# Blocking-limited relaxation by a fixed threading population

A SiGe layer is grown on a relaxed Ge-on-Si virtual substrate and inherits its threading dislocations. In the SiGe, each thread glides and leaves a misfit segment at the SiGe/Ge interface. Misfit lines of the orthogonal array can stop it. The task is to find how much strain this fixed population can relieve.

## Premises and conventions

- The total threading density is $\rho$. Half of the threads glide along $x$ and half along $y$, the two orthogonal in-plane line directions.
- No thread is created, annihilated or lost at an edge. A blocked thread stays blocked.
- The interface starts without misfit lines. Lines at the lower Ge/Si interface do not act as obstacles.
- A thread that has glided a distance $L$ has laid one misfit segment of length $L$.
- Each encounter with an orthogonal misfit line stops the thread with probability $p$. Line positions are uncorrelated with the positions of the threads.
- All mobile threads have the same speed $v(t)$ at a given time. The **free run distance** $l=\int v\,dt$ is the distance covered by a thread that has never been blocked. It serves as the clock, so $v$ may change during growth.
- $m(l)$ is the density of threads still mobile, both directions together, with $m(0)=\rho$.
- $n(l)$ is the line density of **one** array: the number of lines per unit length perpendicular to them. It equals the misfit length per unit area in that array. By symmetry both arrays have the same $n$.
- $b_{\rm eff}$ is the in-plane Burgers component perpendicular to the line. All lines relieve strain with the same sign, so each in-plane direction is relaxed by

$$\delta=b_{\rm eff}\,n .$$

Misfit and strain are quoted as magnitudes.

The threading density is 10⁷ cm$^{-2}$. The model uses an assumed blocking probability $p$ = 0.01 and an assumed $b_{\rm eff}$ = 0.2 nm. It also uses an assumed misfit of 0.4 % and an assumed threshold of 0.1 %: threads glide as long as the residual strain exceeds this threshold. All numerical results below belong to this model.

## Wrong attempt: this derivation gives a false result

The attempt treats the misfit array as a fence with a fixed spacing $1/N$.

**W1.** A mobile thread meets $N\,dl$ obstacles in the run $dl$ and is stopped by a fraction $p$ of them:

$$\frac{dm}{dl}=-pN\,m,\qquad N=\text{constant}.$$

**W2.** Integration gives

$$m=\rho\,e^{-pNl}.$$

**W3.** Half of the mobile threads extend each array, so $dn/dl=m/2$ and

$$n_{\rm w}(l)=\frac{\rho}{2pN}\left(1-e^{-pNl}\right).$$

**W4.** The obstacles are the misfit lines themselves, so the attempt sets $N$ equal to the final line density:

$$N=n_{\rm w}(\infty)=\frac{\rho}{2pN}\quad\Rightarrow\quad N=\sqrt{\frac{\rho}{2p}} .$$

**W5.** The false answer follows:

$$\delta_{\rm w}(l)=b_{\rm eff}\sqrt{\frac{\rho}{2p}}\left(1-e^{-l\sqrt{\rho p/2}}\right),\qquad \delta_{\rm w}(\infty)=b_{\rm eff}\sqrt{\frac{\rho}{2p}} .$$

In the model this false plateau is 0.0447 %. The units are right, and the trends with $\rho$ and $p$ look sensible. Neither of these checks tests the numerical factor.

## The symptom: half of the blocked threads have no obstacle

Count the encounters between threads and lines that have really been laid. Let $E$ be their number per unit area. In the run $dl$, each of the $m$ mobile threads meets $n\,dl$ orthogonal lines, so

$$dE=n\,m\,dl .$$

The same motion lengthens the arrays by $dn=m\,dl/2$. Replacing $m\,dl$ by $2\,dn$ gives

$$dE=2n\,dn\quad\Rightarrow\quad E=n^2 .$$

This count did not use any law for $m(l)$. A fraction $p$ of the encounters blocks a thread, so the density of blocked threads must be

$$\rho-m=p\,n^2 .$$

Now apply the count to the end state of the wrong attempt. Its final line density gives

$$p\,n_{\rm w}(\infty)^2=p\,\frac{\rho}{2p}=\frac{\rho}{2}.$$

According to W2, however, $m(\infty)=0$, so all $\rho$ threads have been blocked. In the model, the laid lines account for 5.00 × 10⁶ blocked threads per cm$^2$, while W2 reports 10⁷ per cm$^2$. The missing half was stopped by lines that did not yet exist.

The start of the run shows the same fault. At $l=0$ the interface has no misfit lines, so the blocking rate must vanish. W1 gives instead

$$\left.\frac{dm}{dl}\right|_{0}=-pN\rho\neq0 .$$

## The faulty line

The fault is in W1. The obstacle density is the growing line density $n(l)$, and it was replaced by a constant. W4 then set this constant equal to the attempt's own end value $n_{\rm w}(\infty)$, which by W3 exceeds the attempt's own line density $n_{\rm w}(l)$ at every finite $l$.

A different constant does not mend the derivation. The choice $N=\tfrac12\sqrt{\rho/p}$ in W3 does give a plateau that satisfies the count:

$$\frac{\rho}{2pN}=\sqrt{\frac{\rho}{p}} .$$

But its blocking rate at $l=0$ is still $pN\rho$, although no line is present. The plateau is then right and the path towards it is wrong.

## Mended derivation

Replace $N$ by $n(l)$ in W1. The two coupled rate equations are

$$\frac{dm}{dl}=-p\,n\,m,\qquad \frac{dn}{dl}=\frac{m}{2},\qquad m(0)=\rho,\quad n(0)=0 .$$

**Step 1: eliminate the run distance.** Divide the first equation by the second:

$$\frac{dm}{dn}=-2pn\quad\Rightarrow\quad m=\rho-p\,n^2 .$$

This is the encounter count again, now as a consequence of the rate equations.

**Step 2: obtain one equation for the line density.** Insert $m$ into the second equation:

$$\frac{dn}{dl}=\frac{\rho-p\,n^2}{2} .$$

**Step 3: scale.** Let $n=\sqrt{\rho/p}\;y$. Then

$$\sqrt{\frac{\rho}{p}}\,\frac{dy}{dl}=\frac{\rho}{2}(1-y^2)
\quad\Rightarrow\quad
\frac{dy}{1-y^2}=\frac{\sqrt{\rho p}}{2}\,dl .$$

**Step 4: integrate from $y=0$ at $l=0$.** The left side gives $\operatorname{artanh}y$, hence

$$y=\tanh\!\left(\frac{l\sqrt{\rho p}}{2}\right).$$

**Step 5: convert to strain.** With $\delta=b_{\rm eff}n$,

$$\boxed{\;\delta(l)=b_{\rm eff}\sqrt{\frac{\rho}{p}}\;\tanh\!\left(\frac{l\sqrt{\rho p}}{2}\right),\qquad
\delta_{\rm sat}=b_{\rm eff}\sqrt{\frac{\rho}{p}}\;}$$

The fraction of threads still mobile is

$$\frac{m}{\rho}=1-y^2=\operatorname{sech}^2\!\left(\frac{l\sqrt{\rho p}}{2}\right).$$

### Check at short run

For small $l$, expansion of the hyperbolic tangent gives

$$n=\frac{\rho l}{2}-\frac{p\rho^2l^3}{24}+\dots$$

The first term is the line density without blocking. There is no term in $l^2$, because the first obstacles must be laid before they can stop anything. The wrong attempt has such a term, $-\tfrac14\rho pN\,l^2$.

### Where the factor $\sqrt2$ comes from

The mean distance finally glided per thread follows from the surviving fraction:

$$\bar L=\int_0^\infty\frac{m}{\rho}\,dl=\frac{2}{\sqrt{\rho p}} .$$

The mean free path in the finished array is

$$\lambda_{\rm f}=\frac{1}{p\,n(\infty)}=\frac{1}{\sqrt{\rho p}} .$$

Thus $\bar L=2\lambda_{\rm f}$: the average thread has run twice as far as the finished array would allow, because it started among fewer obstacles. The wrong attempt sets the mean run equal to the final free path. Since $n(\infty)=\rho\bar L/2$, the two closures are

$$n(\infty)^2=\frac{\rho}{p}\quad(\bar L=2\lambda_{\rm f}),\qquad
n_{\rm w}(\infty)^2=\frac{\rho}{2p}\quad(\bar L=\lambda_{\rm f}) .$$

Their ratio is 2, and the plateaus differ by $\sqrt2$.

## Size of the error on the virtual substrate

For 10⁷ threads per cm$^2$, the mended result gives these model values:

- Final spacing of the lines in one array: 316 nm.
- Mean run per thread: 63.2 µm.
- Plateau of the relaxation: 0.0632 %.
- Residual strain at the plateau: 0.337 %.

The residual strain stays above the assumed threshold of 0.1 %. Blocking therefore ends the relaxation in this model, and the driving strain does not run out first.

The table compares the two results at four assumed free run distances and at the plateau. The shortfall is $1-\delta_{\rm w}/\delta$.

| Free run distance (µm) | Correct $\delta$ (%) | Wrong $\delta_{\rm w}$ (%) | Shortfall (%) |
|---|---|---|---|
| 20 | 0.0194 | 0.0161 | 16.7 |
| 50 | 0.0417 | 0.0301 | 27.7 |
| 100 | 0.0581 | 0.0399 | 31.3 |
| 200 | 0.0630 | 0.0442 | 29.8 |
| plateau | 0.0632 | 0.0447 | 29.3 |

With the scaled run $u=l\sqrt{\rho p}/2$, the ratio of the two results is

$$\frac{\delta_{\rm w}}{\delta}=\frac{1-e^{-\sqrt2\,u}}{\sqrt2\,\tanh u} .$$

It tends to 1 for $u\to0$ and to $1/\sqrt2$ for $u\to\infty$. Between $u=1/2$ and $u=4$ it has its smallest value, 0.687, at $u$ = 1.59. This corresponds to a free run of 100 µm. The relative error there is larger than at the plateau.

The plot below shows the relaxed strain against the free run distance for $\rho$ = 10⁷ cm$^{-2}$, $p$ = 0.01 and $b_{\rm eff}$ = 0.2 nm, together with the result for the other constant, $N=\tfrac12\sqrt{\rho/p}$. All three curves start with the same slope, but the wrong attempt soon falls behind and levels off at its false plateau. The other constant leads to the correct plateau, yet its curve runs below the correct one on the way there.

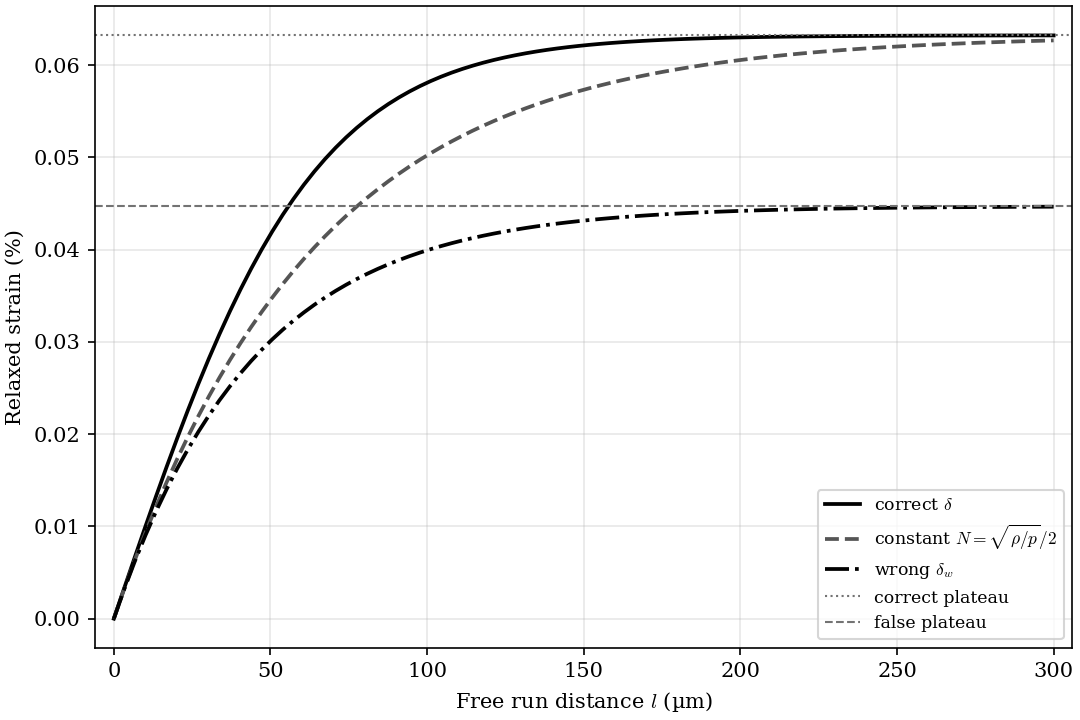

At the plateau, the wrong attempt leaves a residual strain of 0.355 % instead of 0.337 %.

## Consequences for layer design

**Thread density needed for a target.** Solving the plateau for $\rho$ gives

$$\rho_{\rm need}=p\left(\frac{\delta_{\rm sat}}{b_{\rm eff}}\right)^2 .$$

For a target relaxation of 0.1 %, the model needs 2.50 × 10⁷ threads per cm$^2$. The wrong plateau would demand 5.00 × 10⁷ per cm$^2$, twice as many. An engineer who trusted it would accept a doubled threading density for no reason.

**Blocking probability from a measured plateau.** If $\rho$, $b_{\rm eff}$ and $\delta_{\rm sat}$ are known and the premises hold, then

$$p=\rho\left(\frac{b_{\rm eff}}{\delta_{\rm sat}}\right)^2 .$$

The wrong plateau returns half of this value.

**Run needed to approach the plateau.** Inverting the boxed result gives

$$l=\frac{2}{\sqrt{\rho p}}\operatorname{artanh}\frac{\delta}{\delta_{\rm sat}} .$$

Nine tenths of the plateau requires a free run of 93.1 µm in the model. The wrong curve never reaches this strain, since its own plateau is $\delta_{\rm sat}/\sqrt2$, which is below $9\delta_{\rm sat}/10$.

**Changing the thread density.** If $\rho$ is made four times larger at fixed $p$ and $b_{\rm eff}$, the plateau doubles and the mean run per thread halves. The relaxation rises by less than the number of threads because each thread meets a denser orthogonal array.

## Exercise: unequal populations

Suppose that unequal densities $\rho_x$ and $\rho_y$, both nonzero, glide along $x$ and $y$, with $\rho_x+\rho_y=\rho$. What remains of the plateau law?

**Solution.** Let $n_x$ and $n_y$ be the densities of lines running along $x$ and $y$. Threads gliding along $x$ extend $n_x$ and are blocked by $n_y$:

$$\frac{dn_x}{dl}=m_x,\quad \frac{dm_x}{dl}=-p\,n_y m_x,\qquad
\frac{dn_y}{dl}=m_y,\quad \frac{dm_y}{dl}=-p\,n_x m_y .$$

Adding the two blocking equations gives

$$\frac{d(m_x+m_y)}{dl}=-p\left(n_y\frac{dn_x}{dl}+n_x\frac{dn_y}{dl}\right)=-p\,\frac{d(n_xn_y)}{dl} .$$

Integration from the line-free start yields

$$\rho-m_x-m_y=p\,n_xn_y .$$

Once the run has begun, both line densities are positive and do not decrease. Both mobile populations therefore decay to zero as $l\to\infty$, provided that the residual strain in both directions keeps driving glide at a common speed. At the plateau,

$$n_xn_y=\frac{\rho}{p},\qquad \sqrt{\delta_x\delta_y}=b_{\rm eff}\sqrt{\frac{\rho}{p}} .$$

The geometric mean of the two relaxations thus depends on the total thread density and not on how it is divided. For equal populations $\delta_x=\delta_y$, and the boxed plateau returns.